# Where does Kirchhoff's edge correction for a disc capacitor come from?

## Question

I have a thin gold disc of radius $a$ at a height $h\ll a$ above a grounded plane, and I want its capacitance beyond the parallel-plate value $\varepsilon_0\pi a^2/h$. For two coaxial discs at spacing $d\ll a$, Kirchhoff's formula reads

$$C\simeq\frac{\varepsilon_0\pi a^2}{d}+\varepsilon_0a\left[\ln\frac{16\pi a}{d}-1\right].$$

When I treat the rim as a straight edge, the extra charge grows logarithmically with the distance from the edge and never converges. What cuts it off? Where do the $16\pi$ and the $-1$ come from, and how do I convert the formula to my ground plane?

## Answer

The logarithm is cut off by the field above the disc, which varies on the scale $a$. We will count the charge in three parts (the underside, the top face and a narrow band at the rim) and see the position of the dividing line drop out of the sum.

### Premises

1. The problem is electrostatic, in vacuum and in SI units, with cylindrical coordinates $r,z$. The infinite plane $z=0$ is at potential zero. The disc $r\le a$, $z=h$ is a conductor of zero thickness at potential $V>0$. The potential $\phi$ obeys Laplace's equation in the rest of $z>0$ and vanishes at infinity. By the maximum principle, $0\le\phi\le V$.
2. The capacitance to ground is $C_g=Q/V$, where $Q$ is the charge on both faces of the disc together.
3. We take the limit $h/a\to0$, and $o(1)$ denotes a pure number that vanishes in this limit.
4. We use matched asymptotic expansions. Their premise is that the limiting solutions on the scales $h$ and $a$, together with their fields, remain valid in an overlap zone whose distance from the rim is large compared with $h$ and small compared with $a$. The remainder in the result rests on this premise.

Divide the disc at the radius $b=a-s$, with

$$h\ll s\ll\sqrt{ah}. \tag{1}$$

The choice $s=h(a/h)^{1/4}$ shows that this is possible: it gives $s/h\to\infty$, $s^2/(ah)\to0$ and $s/a\to0$.

### Step 1. Reflection

Continue the potential to $z<0$ by $\phi(r,-z)=-\phi(r,z)$. Since $\phi$ vanishes on the plane, the reflection principle makes the continued function harmonic across it. It describes two discs with potentials $\pm V$ and charges $\pm Q$, whose spacing $d$ is twice the height $h$. Their capacitance, defined as charge over potential difference, is $C=Q/[V-(-V)]$. Hence

$$C(d)=\frac{C_g(d/2)}{2}, \tag{2}$$

and solving your problem solves Kirchhoff's as well.

### Step 2. The underside

In the gap $r<a$, $0<z<h$, the function $Vz/h$ is harmonic and takes the right values on both conductors. The difference $\phi-Vz/h$ vanishes on both and is regular on the axis, so separation of variables gives

$$\phi=\frac{Vz}{h}+\sum_{n=1}^{\infty}c_n\,\frac{I_0(n\pi r/h)}{I_0(n\pi a/h)}\,\sin\frac{n\pi z}{h},$$

where $I_0$ is the modified Bessel function. The $c_n$ are the Fourier coefficients of that difference at $r=a$, so $|c_n|/V\le2$.

The charge density on the underside is $\varepsilon_0\,\partial_z\phi$ at $z=h$. Because $I_0(y)\sim e^y/\sqrt{2\pi y}$ at large $y$, the $n$th term puts a charge of order $\varepsilon_0Va\,e^{-n\pi s/h}$ inside $r<b$. By (1) the sum of these charges is $\varepsilon_0Va\cdot o(1)$, which leaves

$$Q_{\rm under}=\varepsilon_0V\left[\frac{\pi(a-s)^2}{h}+a\cdot o(1)\right]. \tag{3}$$

### Step 3. The top face

On the scale $a$, the limit $h\to0$ lowers the disc onto the plane. We then have a Dirichlet problem in a half-space, with $\phi=V$ for $r<a$ and $\phi=0$ for $r>a$ on $z=0$. Its Green's function, normalised by $-\nabla^2G=\delta$, is

$$G=\frac1{4\pi}\left(\frac1{|\mathbf r-\mathbf r'|}-\frac1{|\mathbf r-\mathbf r''|}\right),$$

with $\mathbf r''$ the mirror image of $\mathbf r'$. Green's second identity gives $\phi$ as the integral of the boundary values times $\partial G/\partial z'$. On the plane this derivative is $z/(2\pi R^3)$, where $R=|\mathbf r-\mathbf r'|$, so

$$\phi_{\rm out}=\frac{Vz}{2\pi}\int_{r'<a}\frac{dA'}{R^3}. \tag{4}$$

This is the potential of a uniform dipole disc of moment $2\varepsilon_0V$ per unit area.

**Its form near the rim.** Put $x=r-a$. For $|x|,z\ll a$ the disc in (4) becomes the half-plane $x'<0$. Integrating first along the edge,

$$\phi_{\rm out}\to\frac V\pi\int_{-\infty}^0\frac{z\,dx'}{(x-x')^2+z^2}=\frac V\pi\arg(x+iz). \tag{5}$$

The edge solution will have to match this.

**Its charge.** Let $U=\int_{r'<a}dA'/R$. Then $\phi_{\rm out}=-(V/2\pi)\,\partial_zU$, and since $U$ is harmonic for $z>0$,

$$E_z=\frac V{2\pi}\,\partial_z^2U=-\frac V{2\pi}\,\nabla_\parallel^2U,$$

where $\nabla_\parallel$ acts parallel to the plane. The gradient of $1/R$ changes sign when it is moved to the source point, so Gauss's theorem in the plane gives $\nabla_\parallel U=-\oint\mathbf n'\,dl'/R$, with $\mathbf n'$ the outward normal of the circle $r'=a$.

Now integrate $\varepsilon_0E_z$ over $r<b$, use Gauss's theorem again on the circle $r=b$ with outward normal $\mathbf n$, and let $z\to0$:

$$Q_{\rm top}=\frac{\varepsilon_0V}{2\pi}\oint\!\!\oint\frac{\mathbf n\cdot\mathbf n'}{R}\,dl\,dl'=2\varepsilon_0Vab\int_0^\pi\frac{\cos\theta\,d\theta}{\sqrt{s^2+4ab\sin^2(\theta/2)}}. \tag{6}$$

Here $\theta$ is the angle between the two normals.

To evaluate (6) for $s\ll a$, write $\cos\theta=1-2\sin^2(\theta/2)$. In the integral of the first term, split the range at an angle $\theta_0$ with $s/a\ll\theta_0\ll1$:

$$\int_0^{\theta_0}\frac{d\theta}{\sqrt{s^2+a^2\theta^2}}+\int_{\theta_0}^{\pi}\frac{d\theta}{2a\sin(\theta/2)}\simeq\frac1a\ln\frac{2a\theta_0}{s}+\frac1a\ln\frac4{\theta_0}=\frac1a\ln\frac{8a}{s}.$$

The integral of the second term stays finite at $s=0$, where it equals

$$-\frac1a\int_0^\pi\sin\frac\theta2\,d\theta=-\frac2a.$$

Therefore

$$Q_{\rm top}=2\varepsilon_0Va\left[\ln\frac{8a}{s}-2+o(1)\right]. \tag{7}$$

### Step 4. The rim

In the coordinates $x,z$, Laplace's equation is

$$\partial_x^2\phi+\partial_z^2\phi+\frac{\partial_x\phi}{a+x}=0.$$

With lengths measured in units of $h$, the last term carries a factor $h/a$ and drops out in the limit. What remains is the two-dimensional problem of a half-plane $x\le0$, $z=h$ at potential $V$ above the grounded plane.

Set $\zeta=x+iz$ and $w=u+iv$, and map the strip $0<v<\pi$ by

$$\zeta=\frac h\pi\left(1+w+e^w\right). \tag{8}$$

The derivative $d\zeta/dw=(h/\pi)(1+e^w)$ has a positive imaginary part throughout the strip. The difference quotient of $\zeta$ between two points is the mean of this derivative along the segment joining them, so it cannot vanish, and the map is one-to-one. The boundaries go where we need them:

- On $v=0$ we have $z=0$ and $x=(h/\pi)(1+u+e^u)$, which covers the whole ground plane.
- On $v=\pi$ we have $z=h$ and $x=(h/\pi)(1+u-e^u)$. This rises from $-\infty$ to $0$ along the underside ($u<0$), turns at the edge ($u=0$), and returns to $-\infty$ along the top face ($u>0$).

The imaginary part of the analytic function $w(\zeta)$ is harmonic, so

$$\phi_{\rm edge}=\frac{V}{\pi}\,v \tag{9}$$

is a bounded solution with the required boundary values.

**Matching.** For $u\to-\infty$, (8) gives $z\to hv/\pi$, so $\phi_{\rm edge}\to Vz/h$, the gap potential of Step 2. For $u\to+\infty$ it gives $\zeta\simeq(h/\pi)e^w$, so $v\to\arg\zeta$ and $\phi_{\rm edge}$ tends to (5). Both neighbouring solutions are matched.

**Its charge.** On the conductor the field strength is $(V/\pi)|dw/d\zeta|$ and the element of length is $|d\zeta/dw|\,du$. An interval $du$ thus carries a charge $(\varepsilon_0V/\pi)\,du$ per unit length of edge.

The band $-s<x<0$, with both faces included, corresponds to $u_-<u<u_+$. Its end points are the negative and positive roots of

$$e^u-1-u=S,\qquad S=\frac{\pi s}{h}.$$

By (1), $S\to\infty$, and rearranging the equation for each root gives

$$u_-=-S-1+e^{u_-}=-S-1+o(1),$$

$$u_+=\ln(S+1+u_+)=\ln S+o(1).$$

Multiply $(\varepsilon_0V/\pi)(u_+-u_-)$ by the circumference $2\pi a$:

$$Q_{\rm rim}=2\varepsilon_0Va\left[\frac{\pi s}{h}+1+\ln\frac{\pi s}{h}+o(1)\right]. \tag{10}$$

The first term is the parallel-plate charge of the band, and the $1$ is the excess on its underside. The logarithm is the charge on its top face, and it is the divergence you found.

Across the band the circumference differs from $2\pi a$ by a fraction of order $s/a$. On a charge of order $\varepsilon_0Vas/h$ this makes a difference of order $\varepsilon_0Vs^2/h$. The upper limit in (1) was chosen to make that $\varepsilon_0Va\cdot o(1)$.

### Step 5. The sum

Adding (3), (7) and (10),

$$\frac{Q}{\varepsilon_0V}=\frac{\pi(a-s)^2}{h}+\frac{2\pi as}{h}+2a\left[\ln\frac{8a}{s}+\ln\frac{\pi s}{h}-2+1+o(1)\right].$$

The first two terms combine to $\pi a^2/h+\pi s^2/h$, and $\pi s^2/h=a\cdot o(1)$ by (1). In the sum of the logarithms $s$ cancels. For the disc above the ground plane we obtain

$$\boxed{C_g=\frac{\varepsilon_0\pi a^2}{h}+2\varepsilon_0a\left[\ln\frac{8\pi a}{h}-1+o(1)\right]} \tag{11}$$

By (2), we put $h=d/2$ and halve the result to get the capacitance of two discs:

$$\boxed{C=\frac{\varepsilon_0\pi a^2}{d}+\varepsilon_0a\left[\ln\frac{16\pi a}{d}-1+o(1)\right]} \tag{12}$$

This is Kirchhoff's formula, for discs of zero thickness in vacuum, with opposite charges and $d/a\to0$.

The $16\pi$ is the product of $8$ from the dipole disc, $\pi$ from the edge map and $2$ from the reflection. The $-1$ is the sum of $-2$ from the top face in (7) and $+1$ from the underside of the rim in (10).

The sum of the two edge contributions levels off once $s\gg h$, because the rim band gains what the top face loses as the dividing line moves inward. The curves show, for $a/h$ fixed at 10000, the top-face charge from the integral (6) and the rim excess, which is the charge of the band from the exact roots $u_\pm$ less its parallel-plate part $2\pi\varepsilon_0Vas/h$. In units of $\varepsilon_0Va$ their sum settles at $2[\ln(8\pi a/h)-1]$, the edge term of (11), which here equals 22.9.

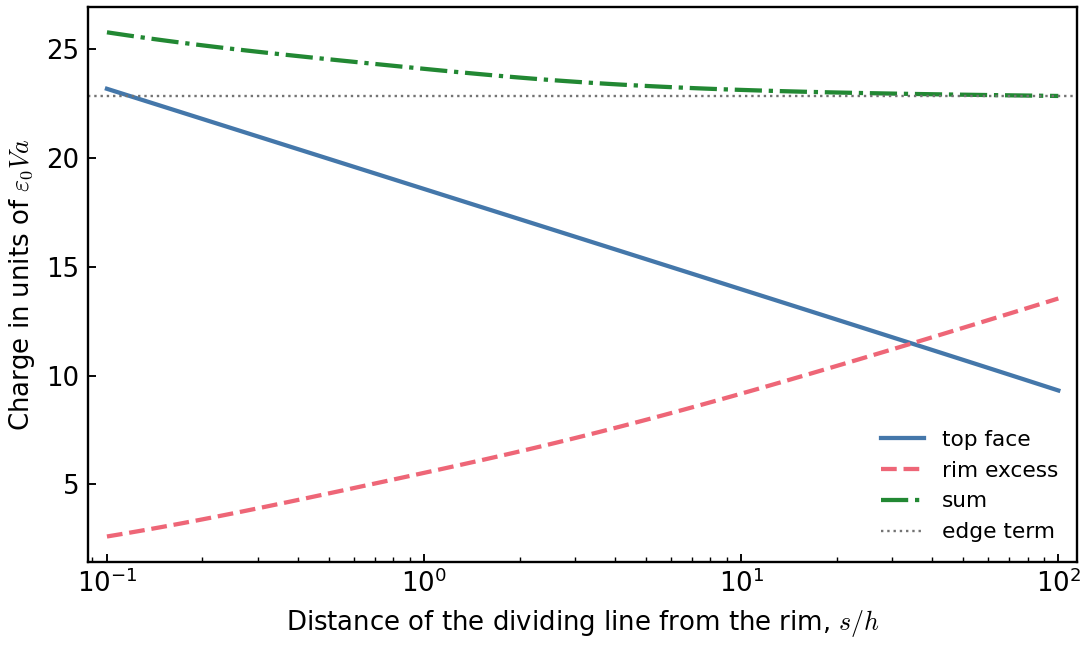

### Your gold disc

Model the gold disc as an equipotential sheet of zero thickness in vacuum, so that no material constant of gold enters. Take a radius of 80 µm and a height of 2 µm, for which $a/h$ is 40. Evaluating (11) without its remainder gives:

| Quantity | Value |
|---|---|
| Parallel-plate term $\varepsilon_0\pi a^2/h$ | 89.0 fF |
| Bracket $\ln(8\pi a/h)-1$ | 5.91 |
| Edge term $2\varepsilon_0a[\ln(8\pi a/h)-1]$ | 8.38 fF |
| Capacitance to ground $C_g$ | 97.4 fF |

The disc and its mirror image, 4 µm apart, have half this capacitance, 48.7 fF, as given by (12). In both arrangements the edge term raises the capacitance of the model by 9.4 % over the parallel-plate value.